# Excess current through gap states in a silicon Esaki diode

**Lecturer:** At a bias where the n-side conduction band and the p-side valence band of a tunnel diode no longer overlap in energy, electrons can still cross by tunnelling into states inside the gap. We will derive how that excess current depends on voltage.

Conventions first. The elementary charge $q$ is positive, and so is forward bias $V$. $F$ is the magnitude of the electric field, and $\varepsilon$ is the full permittivity, relative value times $\varepsilon_0$. Both sides are degenerate: the Fermi level lies $\xi_n$ above the conduction-band edge on the n side and $\xi_p$ below the valence-band edge on the p side. Both $\xi$ are positive energies.

## Problem 1: How deep does the electron go?

**Lecturer:** An electron leaves the conduction-band edge of the n side and tunnels at constant energy. It ends in an empty gap state at a place where the local conduction edge has risen by the full band bending $E_x$. Find $E_x$, and find how far the state lies above the local valence edge.

### Solution

**Student:** Surely the barrier is just the gap, $E_g$. Why bring in the bias?

**Lecturer:** Put the p-side Fermi level at zero. Forward bias raises the n-side Fermi level to $qV$. The two conduction edges are then

$$E_C^{p}=\xi_p+E_g,\qquad E_C^{n}=qV-\xi_n .$$

Their difference is the band bending:

$$E_x=E_g+\xi_n+\xi_p-qV .$$

**Student:** So the depth falls by one electronvolt per volt. And the height of the state above the valence edge?

**Lecturer:** The state lies $E_x$ below the local conduction edge, and the valence edge lies $E_g$ below it. The height is

$$h=E_g-E_x=qV-\xi_n-\xi_p .$$

A state inside the gap needs $0<h<E_g$, hence

$$\xi_n+\xi_p<qV<E_g+\xi_n+\xi_p .$$

**Student:** The lower limit looks like the end of ordinary band-to-band tunnelling.

**Lecturer:** It is, for sharp band edges and elastic tunnelling. When $h>0$, the n-side conduction edge lies above the p-side valence edge, so no energy has conduction-band states on the n side and valence-band states on the p side. We take our valley-region biases from this range.

## Problem 2: What field does the electron meet?

**Lecturer:** Take an abrupt junction with uniform, fully ionised dopings $N_D$ and $N_A$, and use the depletion approximation. Express the peak field and the depletion width $W$ through $E_x$.

### Solution

**Student:** I would treat the field as a fixed property of the diode.

**Lecturer:** Let Gauss's law decide. The field falls linearly from its peak $F$ at the junction to zero at each depletion edge. The depleted widths are

$$x_n=\frac{\varepsilon F}{qN_D},\qquad x_p=\frac{\varepsilon F}{qN_A}.$$

With the reduced doping $N^*$ defined by $1/N^*=1/N_D+1/N_A$, the total width is $W=\varepsilon F/(qN^*)$. The potential drop is the area of the field triangle:

$$\frac{E_x}{q}=\frac{FW}{2}=\frac{\varepsilon F^2}{2qN^*}.$$

Therefore

$$F=\sqrt{\frac{2N^*E_x}{\varepsilon}},\qquad W=\frac{2E_x}{qF}.$$

**Student:** So forward bias lowers the barrier and weakens the field together. The first helps tunnelling and the second hinders it. Could they cancel?

**Lecturer:** We need the tunnelling exponent to answer that.

## Problem 3: What is the tunnelling probability?

**Lecturer:** Replace the varying field along the path by a uniform one equal to the peak value $F$. Describe the electron under the barrier by a single parabolic band with tunnelling mass $m$. Find the exponent in the Wentzel–Kramers–Brillouin (WKB) approximation, with the factor in front of the exponential set to one.

### Solution

**Student:** The electron starts at the band edge, so the barrier starts at zero height?

**Lecturer:** Yes. After a distance $x$ the local conduction edge lies $U(x)=qFx$ above the electron's energy. The wave function decays at the rate $\kappa=\sqrt{2mU}/\hbar$. The path ends where $U=E_x$, at $x=E_x/(qF)$, which is $W/2$ by Problem 2.

The probability is $T_x=e^{-S}$, with

$$S=2\int_0^{E_x/(qF)}\frac{\sqrt{2mqFx}}{\hbar}\,dx=\frac{4\sqrt{2m}\,E_x^{3/2}}{3\hbar qF}.$$

**Student:** Where does the leading 2 come from?

**Lecturer:** The amplitude decays as $\exp(-\int\kappa\,dx)$, and the probability is its square.

## Problem 4: Why is the logarithm of the current a straight line?

**Lecturer:** Let the tunnelling step limit the current, and let $D_x$ be the density of gap states at the energy reached. Write

$$J_x=A\,D_x\,e^{-S},$$

where $A$ collects the electron supply and the attempt rate. Hold $A$ and $D_x$ independent of bias. Find the slope of $\ln J_x$ against $V$.

### Solution

**Student:** I object already. The exponent contains $E_x^{3/2}$, and that is no straight line in $V$.

**Lecturer:** It would be curved if $F$ were fixed. Insert the field from Problem 2:

$$S=\frac{4\sqrt{2m}\,E_x^{3/2}}{3\hbar q}\sqrt{\frac{\varepsilon}{2N^*E_x}}
=\frac{4}{3\hbar q}\sqrt{\frac{m\varepsilon}{N^*}}\;E_x .$$

One half power of $E_x$ cancels. Since $dE_x/dV=-q$,

$$\boxed{\;s\equiv\frac{d\ln J_x}{dV}=\frac{4}{3\hbar}\sqrt{\frac{m\varepsilon}{N^*}}\;}$$

**Student:** So the weakening field takes back part of the gain, but the current still rises with forward bias.

**Lecturer:** Right. The slope also scales as $1/\sqrt{N^*}$: dividing both dopings by four doubles it.

**Student:** Now the density of states. You said the final state climbs through the gap as $h=qV-\xi_n-\xi_p$. Why should $D_x$ stay constant?

**Lecturer:** That is a premise. Replace it by $D_x\propto e^{h/E_0}$, with a constant energy $E_0$, and the slope becomes $s+q/E_0$. The plot is still straight. The extra term does not contain $N^*$, so a plot of slope against $1/\sqrt{N^*}$ has the intercept $q/E_0$, provided $E_0$, $m$ and $\varepsilon$ are the same in all the diodes.

**Student:** And temperature? The gap itself can change.

**Lecturer:** Suppose $m$, $\varepsilon$, $N^*$, $A$ and $D_x$ do not depend on temperature. Then neither does $s$, because $E_g$ and the two $\xi$ drop out of the derivative. A change $\Delta E_g$ multiplies the current at every bias by

$$e^{-s\,\Delta E_g/q},$$

if the $\xi$ stay fixed. On the logarithmic plot the line shifts parallel to itself. So the slope is independent of temperature under these premises, while the current need not be.

## Problem 5: Does the curved band spoil the line?

**Lecturer:** Drop the uniform-field replacement. Let the electron follow the actual depletion profile from the n-side edge to the p-side edge. Show that $\ln J_x$ stays linear in $V$, and find the slope for $N_D=N_A$.

### Solution

**Student:** I expect trouble here. The field vanishes at both ends of the path.

**Lecturer:** Use the scaled position $y=x/W$ and write $U=E_x\,u(y)$. For a given doping ratio the function $u$ is fixed, whatever the bias. The exponent is

$$S=\frac{2\sqrt{2mE_x}}{\hbar}\,W\,I,\qquad I=\int_0^1\sqrt{u(y)}\,dy .$$

From Problem 2, $W=\sqrt{2\varepsilon E_x/(q^2N^*)}$. Therefore

$$S=\frac{4I}{\hbar q}\sqrt{\frac{m\varepsilon}{N^*}}\;E_x,\qquad s_c=\frac{4I}{\hbar}\sqrt{\frac{m\varepsilon}{N^*}}=3I\,s .$$

The line survives because $W$ grows as $\sqrt{E_x}$. The shape of the barrier enters through the number $I$.

**Student:** Then is the factor $4/3$ too large or too small for the full path?

**Lecturer:** Along the path $dx=dU/(qF_{\rm loc})$, and the local field $F_{\rm loc}$ never exceeds the peak $F$. Hence

$$\int\sqrt U\,dx\;\ge\;\frac{1}{qF}\int_0^{E_x}\sqrt U\,dU .$$

The right-hand side is the peak-field integral, which corresponds to $I=1/3$. So $I\ge 1/3$, and the peak-field slope is a lower bound for the full path at the same $m$, $\varepsilon$ and $N^*$.

For equal dopings each side takes half the width and half the band bending:

$$u=2y^2\quad(0\le y\le\tfrac12),\qquad u=1-2(1-y)^2\quad(\tfrac12\le y\le1).$$

The first half contributes $\sqrt2/8$. In the second half, set $\sqrt2\,(1-y)=\sin\theta$:

$$\frac{1}{\sqrt2}\int_0^{\pi/4}\cos^2\theta\,d\theta=\frac{1}{\sqrt2}\left(\frac{\pi}{8}+\frac14\right).$$

The sum is

$$I=\frac{1}{2\sqrt2}\left(1+\frac{\pi}{4}\right).$$

**Student:** That is 0.631, so the slope grows by the factor $3I=$ 1.89. You call that the same result?

**Lecturer:** The linear law and its dependence on $m$, $\varepsilon$ and $N^*$ are the same. The numerical coefficient is different, so a quoted slope must name its barrier profile.

## Problem 6: The valley region of a silicon diode

**Lecturer:** Apply the result to a model silicon Esaki diode at 300 K. The compiled gap is 1.12 eV (300 K, listed by Wing 2021), and the compiled static dielectric constant is 11.7 (300 K, listed by the Ioffe Institute).

The remaining parameters are assumed: $N_D=$ 10²⁰ cm⁻³, $N_A=$ 10²⁰ cm⁻³, $\xi_n=$ 0.08 eV, $\xi_p=$ 0.10 eV, and a tunnelling mass of 0.2 free-electron masses. Find the slope, and tabulate the excess current between 0.3 V and 0.5 V.

### Solution

**Student:** First I check that the n-side conduction band and the p-side valence band no longer overlap. That needs $V>(\xi_n+\xi_p)/q=$ 0.180 V, so all the biases qualify. The reduced doping is $N^*=$ 5.00 × 10¹⁹ cm⁻³.

**Lecturer:** Good. Now use the peak-field formula.

**Student:** I get $s=$ 7.77 V⁻¹. One decade of current takes $\ln 10/s=$ 0.296 V. The table follows from Problems 1 to 4:

| $V$ (V) | $E_x$ (eV) | $F$ (V/nm) | path $E_x/(qF)$ (nm) | $S$ | $J_x(V)$ relative to first row |
|---|---|---|---|---|---|
| 0.3 | 1.00 | 0.393 | 2.54 | 7.77 | 1 |
| 0.4 | 0.900 | 0.373 | 2.41 | 6.99 | 2.17 |
| 0.5 | 0.800 | 0.352 | 2.27 | 6.21 | 4.73 |

**Lecturer:** Equal voltage steps multiply the current by equal factors, as a straight line on the logarithmic plot requires.

**Student:** But an ordinary diode current is exponential in voltage too. How do I tell them apart?

**Lecturer:** Compare with a current proportional to $e^{qV/(k_BT)}$. Its logarithmic slope is $q/(k_BT)$, which is 38.7 V⁻¹ at 300 K and 58.0 V⁻¹ at 200 K. The model's tunnelling slope is smaller than both, and it stays put on cooling under the premises of Problem 4.

**Student:** Let me test the parallel shift. Suppose cooling widens the gap by an assumed 0.03 eV.

**Lecturer:** Then the excess current at each bias is multiplied by 0.792, with the slope unchanged.

**Student:** And with the curved barrier of Problem 5?

**Lecturer:** The dopings are equal, so its coefficient applies directly: $s_c=$ 14.7 V⁻¹. These slopes belong to the model with its assumed mass and dopings.

The plot below shows the excess current relative to its own value at $V_1=$ 0.3 V for each barrier, with the gap at 300 K, a tunnelling mass of 0.2 free-electron masses, dopings $N_D=$ 10²⁰ cm⁻³ and $N_A=$ 10²⁰ cm⁻³, and constant $A$ and $D_x$. The peak-field barrier and the full depletion profile both give straight lines, the second one steeper. If the field is instead held at its value for 0.3 V, the curve bends: the straight line needs the field to weaken with forward bias.

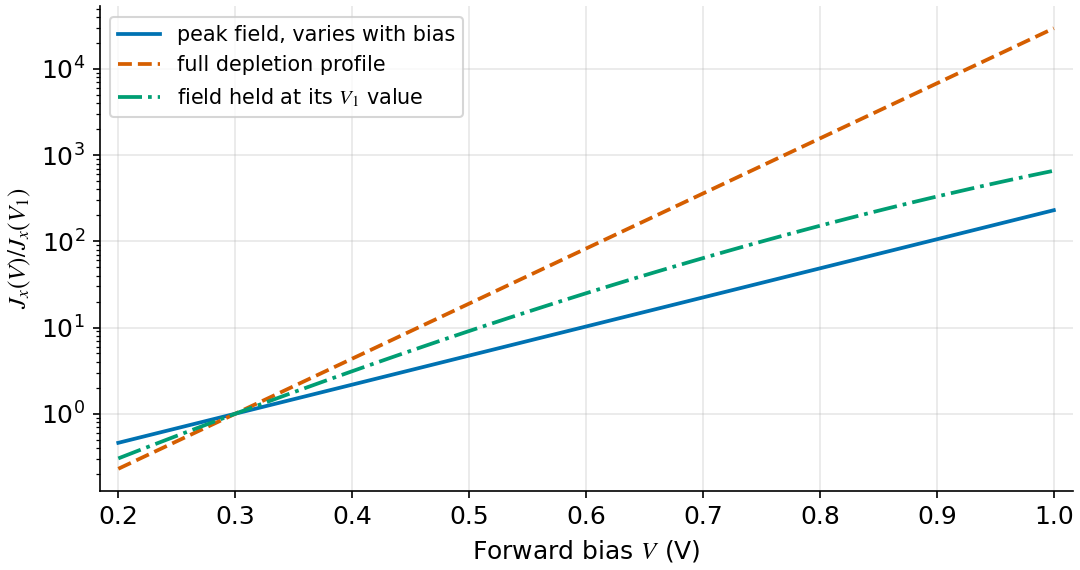

## Problem 7: Reading a mass from the valley

**Lecturer:** Keep the same dopings and dielectric constant, but treat the mass as unknown. Suppose the excess current density is 2 A/cm² at 0.3 V and 16 A/cm² at 0.5 V. Take $A$ and $D_x$ as constant and find the tunnelling mass.

### Solution

**Student:** The slope of the reading is

$$s_{\rm r}=\frac{\ln(J_3/J_1)}{V_3-V_1},$$

where $J_1$ and $J_3$ are the current densities at the lower bias $V_1$ and the upper bias $V_3$. That gives 10.4 V⁻¹. I invert the peak-field result:

$$m=\frac{N^*}{\varepsilon}\left(\frac{3\hbar s_{\rm r}}{4}\right)^2 .$$

The mass is 0.358 free-electron masses. Finished?

**Lecturer:** Finished for the peak-field barrier. For the full depletion profile, replace $4/3$ by $4I$:

$$m_c=\frac{N^*}{\varepsilon}\left(\frac{\hbar s_{\rm r}}{4I}\right)^2=\frac{m}{(3I)^2}.$$

This gives 0.0999 free-electron masses.

**Student:** One reading, two masses. Which one does the straight line support?

**Lecturer:** Both profiles predict a straight line, so straightness cannot choose between them. The slope fixes the product $I\sqrt{m}$ once $\varepsilon$ and $N^*$ are known. A mass follows when the barrier profile is specified as well.